# Critical cooling rate of a melt in a crystal-lined cell

An As₂Se₃ melt fills a spherical cell of radius $R$ = 5 mm. The wall of the cell carries a rim of crystal of the same composition, in contact with the melt. The melt is quenched linearly from the melting temperature $T_m$ to a temperature $T_{end}$, below which nucleation and growth are taken as frozen. The task is to find the critical cooling rate $q_c$, at which the expected crystallised volume fraction of the melt is $X$ = 1 %.

**Conventions.** The cooling rate $q$ is positive, so $T(t)=T_m-qt$. $I(T)$ is the number of nuclei formed per unit volume of melt and unit time, and $u(T)$ is the speed of a crystal front.

**Premises.** The temperature is uniform in the cell. Nuclei start with zero radius, at random and independent positions. Growth is isotropic, and $u$ depends on temperature alone, so the rim and the nuclei share it. Density changes are left out.

**Model data.** All kinetic data are assumed, so the numbers belong to the model and not to the real material. The assumed temperatures are $T_m$ = 650 K and $T_{end}$ = 450 K. With $\Delta T=T_m-T_{end}$ and $\theta=(T-T_{end})/\Delta T$, the assumed profiles are

$$u=\tfrac{27}{4}\,u_m\,\theta^2(1-\theta),\qquad I=\tfrac{27}{4}\,I_m\,\theta(1-\theta)^2 .$$

Growth peaks at $\theta=2/3$ with the value $u_m$, and nucleation peaks at $\theta=1/3$ with the value $I_m$. The assumed peaks are $u_m$ = 100 nm/s and $I_m$ = 1 cm⁻³ s⁻¹. The low value of $I_m$ represents sluggish nucleation.

## The attempt, which is WRONG

*This section contains an error and ends in a wrong cooling rate. Look for the line that causes it.*

**Line 1.** The melt holds no crystal at $T_m$, so all crystal present at $T_{end}$ has grown from nuclei born during the quench.

**Line 2.** While the melt cools through an interval $dT$, a time $dT/q$ passes. The number of nuclei born per unit volume is $I(T)\,dT/q$.

**Line 3.** A nucleus born at $T$ grows until the melt reaches $T_{end}$. Its final radius is

$$\ell(T)=\frac1q\int_{T_{end}}^{T}u(T')\,dT' .$$

> **Pause and predict.** The crystallised fraction is a sum of number times volume. Which power of $q$ will stand in front of it?

The number brings one factor $1/q$ and the volume $\tfrac{4\pi}{3}\ell^3$ brings three.

**Line 4.** To first order in $X$, overlaps between crystallites drop out, and

$$X=\frac{A}{q^4},\qquad A=\frac{4\pi}{3}\int_{T_{end}}^{T_m}I(T)\left[\int_{T_{end}}^{T}u(T')\,dT'\right]^3dT .$$

**Line 5.** The critical rate would then be

$$q_0=\left(\frac{A}{X}\right)^{1/4},$$

which scales as $X^{-1/4}$ at fixed $T_{end}$.

**Line 6.** For the model profiles,

$$A=\frac{4\pi}{3}\,J\,I_m u_m^3\,\Delta T^4,\qquad J=\left(\tfrac{27}{4}\right)^4\int_0^1\theta(1-\theta)^2\left(\frac{\theta^3}{3}-\frac{\theta^4}{4}\right)^3d\theta ,$$

with $J$ = 0.00694. The attempt ends with $q_0$ = 0.0464 K/s. **This is the wrong answer.**

## The symptom

> **Pause and predict.** Switch nucleation off by setting $I=0$. What does Line 5 say, and what happens in the cell?

Line 5 gives $q_0=0$, so any quench, however slow, would yield a glass. In the cell, the rim touches an undercooled melt and its front moves inward at speed $u>0$. The formula contradicts the premises of the problem.

A second sign is that $R$ does not occur in $q_0$. A front that starts at the wall consumes a larger share of a small cell than of a large one, so the cell size has to enter.

The contradiction can be put in numbers. Over the whole quench the rim front advances by

$$D=\frac{G}{q},\qquad G=\int_{T_{end}}^{T_m}u\,dT=\frac{9}{16}\,u_m\,\Delta T .$$

At the claimed rate $q_0$ this is $D$ = 0.242 mm. The front then sweeps the fraction $1-(1-D/R)^3$ of the cell, which is 13.8 %. The permitted total was 1 %, so the quench at $q_0$ fails by the rim alone.

## The faulty line

The error is in **Line 1**. The melt itself holds no crystal at $T_m$, but its boundary is crystal. The words "all crystal present at $T_{end}$ has grown from nuclei born during the quench" leave out the rim, which needs no nucleation.

Lines 2 and 3 stand. Line 4 is the fraction due to nuclei in a melt that has no crystalline boundary and is so large that its edges drop out. Line 5 is the critical rate of that melt, and not of the cell.

## The mended derivation

**Step 1: ask which points stay liquid.** Take a point $P$ at distance $r$ from the centre. It escapes the rim if $r<R-D$, with $D<R$. These points fill the fraction $(1-D/R)^3$ of the cell.

**Step 2: ask whether nuclei reach $P$.** A nucleus born at $T$ reaches $P$ before the end if it is born within the distance $\ell(T)$ of $P$.

> **Pause and predict.** Does the rim remove some of the volume in which such a nucleus could be born? Compare the edge of the ball of radius $\ell(T)$ around $P$ with the position of the rim front at temperature $T$.

By the time the melt has cooled to $T$, the front has advanced by

$$d(T)=\frac1q\int_T^{T_m}u\,dT'=D-\ell(T).$$

The farthest point of the ball lies at a distance $r+\ell(T)$ from the centre, and

$$r+\ell(T)<R-D+\ell(T)=R-d(T).$$

The ball therefore lies inside the region that the rim has not yet reached. For a point that escapes the rim, the rim takes nothing away from the nucleation count.

**Step 3: combine.** The expected number of nuclei that could reach $P$ is $A/q^4$, by the same integral as in Line 4. Kolmogorov's theorem for random, independent nucleation gives the probability $e^{-A/q^4}$ that none does. Hence

$$1-X=\left(1-\frac{G}{qR}\right)^3e^{-A/q^4}.$$

**Step 4: expand for small $X$.** To first order in both $G/(qR)$ and $A/q^4$,

$$X=\frac{A}{q_c^4}+\frac{3G}{R\,q_c}.$$

The first term is the one the attempt had. The second is the rim: surface $4\pi R^2$ times front advance $G/q_c$, divided by the volume $\tfrac{4\pi}{3}R^3$.

**Step 5: solve.** Define the rate that the rim alone would require,

$$q_r=\frac{3G}{RX},$$

and measure rates in units of the wrong answer: $y=q_c/q_0$ and $\rho=q_r/q_0$. Step 4 becomes

$$y^4-\rho\,y^3-1=0,\qquad\text{or}\qquad \rho=y-\frac1{y^3}.$$

The right-hand side of the second form rises with $y$ for $y>0$, so each $\rho$ has one positive solution $y$, and $y$ grows with $\rho$. For $\rho=0$, a cell without a rim contribution, $y=1$ and the formula of Line 5 returns.

## The size of the error

The rim alone requires $q_r$ = 0.675 K/s, so $\rho$ = 14.5. The equation for $y$ then gives

$$q_c=y\,q_0,$$

with $y$ = 14.5 and $q_c$ = **0.675 K/s**. The attempt had 0.0464 K/s, which is too low by the factor 14.5.

The relation of Step 3, solved without the expansion, gives 0.673 K/s. The expansion in Step 4 thus changes the result by 0.34 %.

> **Pause and predict.** Suppose nucleation were even more sluggish. Would the error of the attempt shrink, because there are fewer crystals, or grow?

Insert the model expressions into $\rho$:

$$\rho=\frac{27}{16}\left(\frac{4\pi J}{3}\right)^{-1/4}\left(\frac{u_m}{I_m R^4X^3}\right)^{1/4}.$$

The error grows, since $\rho$ rises as $I_m^{-1/4}$. Weaker nucleation lowers $q_0$ but leaves $q_r$ unchanged. The temperature span $\Delta T$ cancels, because both rates are proportional to it.

## What becomes of the scaling with $X$

> **Pause and predict.** The attempt found $q_c\propto X^{-1/4}$. Which power holds if the rim supplies nearly all the crystal?

Let $f=A/(Xq_c^4)=1/y^4$ be the share of the crystal that comes from nuclei. Differentiating Step 4 at fixed $A$, $G$ and $R$ gives

$$\frac{d\ln X}{d\ln q_c}=-\left[4f+(1-f)\right],\qquad \frac{d\ln q_c}{d\ln X}=-\frac{1}{1+3f}.$$

The exponent is $-1/4$ for $f=1$ and tends to $-1$ for $f\to0$. The table keeps the cell, the growth speed and $X$, and varies the assumed peak nucleation rate.

| $I_m$ (cm⁻³ s⁻¹) | $q_0$, rim ignored (K/s) | $q_c$, rim included (K/s) | $q_c/q_0$ | exponent of $X$ |
|---|---|---|---|---|
| 1 | 0.0464 | 0.675 | 14.5 | −1.00 |
| 10⁴ | 0.464 | 0.775 | 1.67 | −0.721 |
| 10⁸ | 4.64 | 4.82 | 1.04 | −0.279 |

The first row is the sluggish melt of this problem. Down the table nuclei supply a growing share of the crystal, the two rates approach each other, and the exponent moves toward $-1/4$.

The relation of Step 3 gives the crystallised fraction $X$ at any cooling rate $q$, plotted here for the three nucleation rates of the table, with $R$ = 5 mm, $u_m$ = 100 nm/s and the same temperature span. Each curve meets the line of the permitted 1 % at its critical rate. The two lower nucleation rates lead to crossings close together, while the highest one moves the crossing to much faster cooling and makes the curve steeper there.

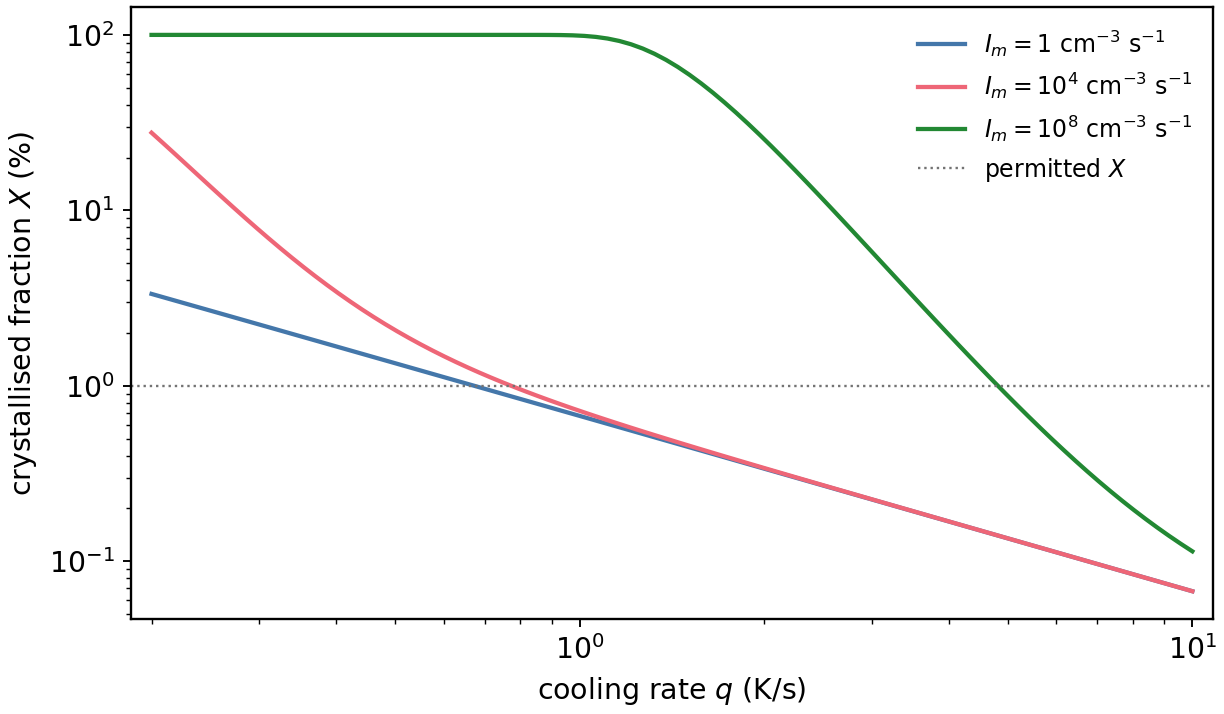

## A last prediction

> **Pause and predict.** Double the radius of the cell in the first row. By what factor does $q_c$ change, and what would the attempt have said?

The attempt has no $R$ in it and predicts no change. In the mended equation $\rho$ is halved, and the new solution for $y$ multiplies $q_c$ by 0.500. A rim-controlled rate follows $1/R$, because the ratio of wall area to volume does.

The repaired rule is therefore a sum over the sources of crystal. Nuclei contribute $A/q^4$, a crystalline rim contributes $3G/(Rq)$, and the critical rate is the one at which the sum equals the permitted $X$.